# How does a repulsively bound pair respond to changes?

## Model

Two identical bosonic Rb atoms occupy an infinite one-dimensional optical lattice, modelled as an isolated single-band chain with nearest-neighbour hopping $t>0$ and on-site energy $U\neq0$. The lattice spacing is 1, and energies count from the band centre.

For sites $j,l$, write $\Psi=e^{iK(j+l)/2}\psi(r)$, with $r=j-l$ and total quasimomentum $-\pi<K\le\pi$. The two atoms' hops add with phases $e^{\pm iK/2}$:

$$-J[\psi(r+1)+\psi(r-1)]+U\delta_{r0}\psi(r)=E\psi(r),\qquad J=2t\cos(K/2).$$

Scattering states fill $|E|\le2J$. The ansatz $\psi=x^{|r|}$ gives $E=-J(x+1/x)$ for $r\neq0$ and $E=U-2Jx$ at $r=0$. The root with $|x|<1$ is $x=-2J/(E+U)$, where

$$E=\operatorname{sgn}(U)\sqrt{U^2+16t^2\cos^2(K/2)}.$$

The gap to the continuum and the same-site probability are

$$\Delta=|E|-2J=\frac{U^2}{|E|+2J},\qquad P=\frac{1-x^2}{1+x^2}=\frac UE.$$

Since $\Delta>0$, conservation of $E$ and $K$ prevents dissociation, even for repulsion.

For spinless fermions with neighbour interaction $V$, antisymmetry imposes $\psi(0)=0$. Taking $\psi=y^{r-1}$ for $r\ge1$ gives $E=-J(y+1/y)=V-Jy$, hence $y=-J/V$ and

$$E=V+\frac{4t^2\cos^2(K/2)}{V}.$$

Normalisability, $|y|<1$, requires $|V|>2t|\cos(K/2)|$.

## Question

Start at $K=0$ with assumed model values $t/h=$ 0.5 kHz and $U/h=$ 3 kHz, where $h$ is Planck's constant. Predict the response to each separate change:

1. Raise $U$ by 20%.
2. Raise $t$ by 20%.
3. Move to $K=\pi/2$.
4. Reverse the sign of $U$.
5. Substitute spinless fermions with $V$ equal to the original $U$.
6. Weaken the interaction to an assumed 0.75 kHz (times $h$), for bosons and for fermions.

## Reasoning

Differentiating $E^2=U^2+4J^2$ gives, to first order,

$$\frac{\delta E}{E}=P^2\frac{\delta U}{U}+(1-P^2)\frac{\delta J}{J},$$

with initial weight $P^2=$ 0.692.

1. The continuum stays fixed while $E$ rises by an estimated 13.8%. Both $\Delta$ and $P=(1+4J^2/U^2)^{-1/2}$ grow.
2. $E$ rises by an estimated 6.2%. The continuum edge rises faster, because $\partial E/\partial J=4J/E<2$, so $\Delta$ shrinks. $P$ falls too.
3. $J$ drops by a factor $\sqrt2$, reversing the signs of case 2: $E$ falls by an estimated 9.0%, and binding tightens.
4. $E$ and $x$ change sign. The pair lies below the continuum, with unchanged $\Delta$ and $P$.
5. Now $E^2=V^2+2J^2+J^4/V^2$, less than $V^2+4J^2$ because $J<V$. Both $E$ and $\Delta$ fall, and antisymmetry makes $P$ vanish.
6. Bosons stay bound, with $\Delta/h$ below $U^2/(4Jh)=$ 0.141 kHz. Fermions unbind at $K=0$, because $V<2t$.

## Calculation

| Case | $E/h$ (kHz) | Change in $\lvert E\rvert$ (%) | $\Delta/h$ (kHz) | $P$ |
|---|---|---|---|---|
| Start | 3.61 | 0 | 1.61 | 0.832 |
| 1 | 4.12 | 14.2 | 2.12 | 0.874 |
| 2 | 3.84 | 6.6 | 1.44 | 0.781 |
| 3 | 3.32 | -8.0 | 1.90 | 0.905 |
| 4 | −3.61 | 0 | 1.61 | 0.832 |
| 5 | 3.33 | -7.5 | 1.33 | 0 |
| 6, bosons | 2.14 | -40.8 | 0.136 | 0.351 |

The fermions of case 6 bind again once their motion reduces $J$ below $V$, that is, for $|K|>2\arccos(V/2t)=$ 0.460 $\pi$.

At which quasimomenta does each pair stay bound? The plot shows the pair energies and the upper continuum edge $2J$ against $K$ at $t/h=$ 0.5 kHz, for the strong interaction of 3 kHz and the weak one of 0.75 kHz (times $h$). Both boson pairs and the strongly interacting fermions lie above the edge at every $K$, with a gap that widens towards $K=\pi$, whereas the weakly interacting fermions have no bound state below $K=$ 0.460 $\pi$, where their curve is drawn along the edge.

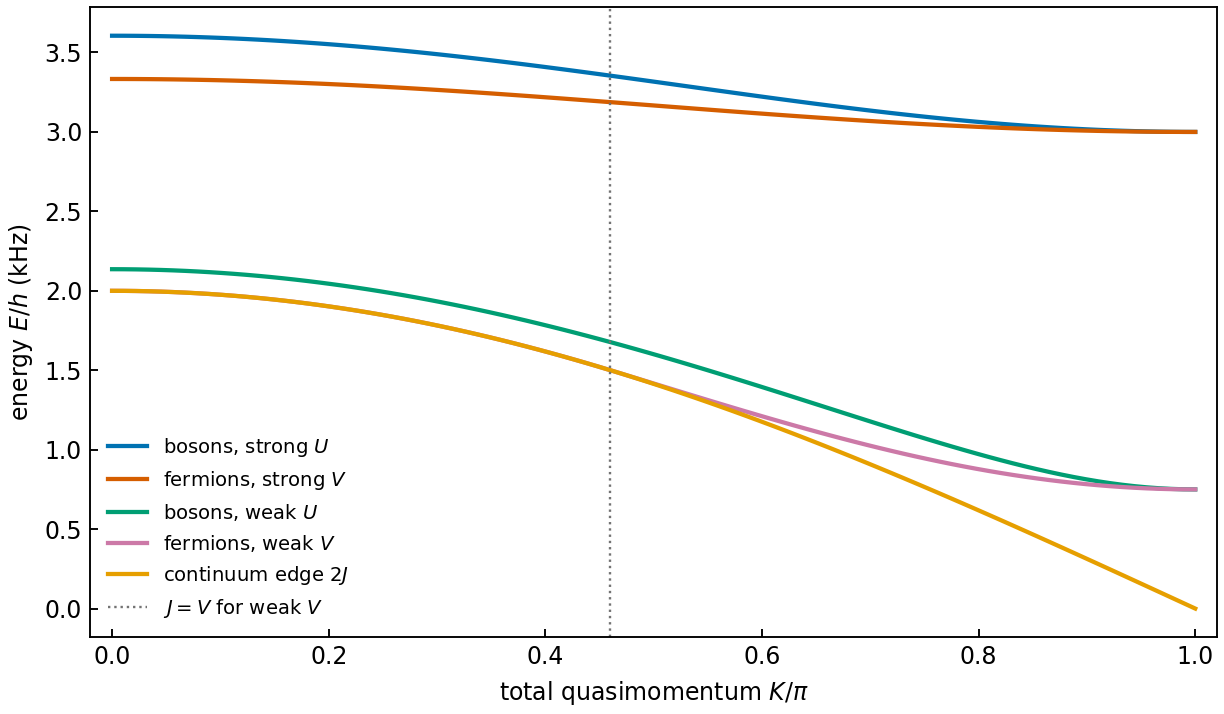

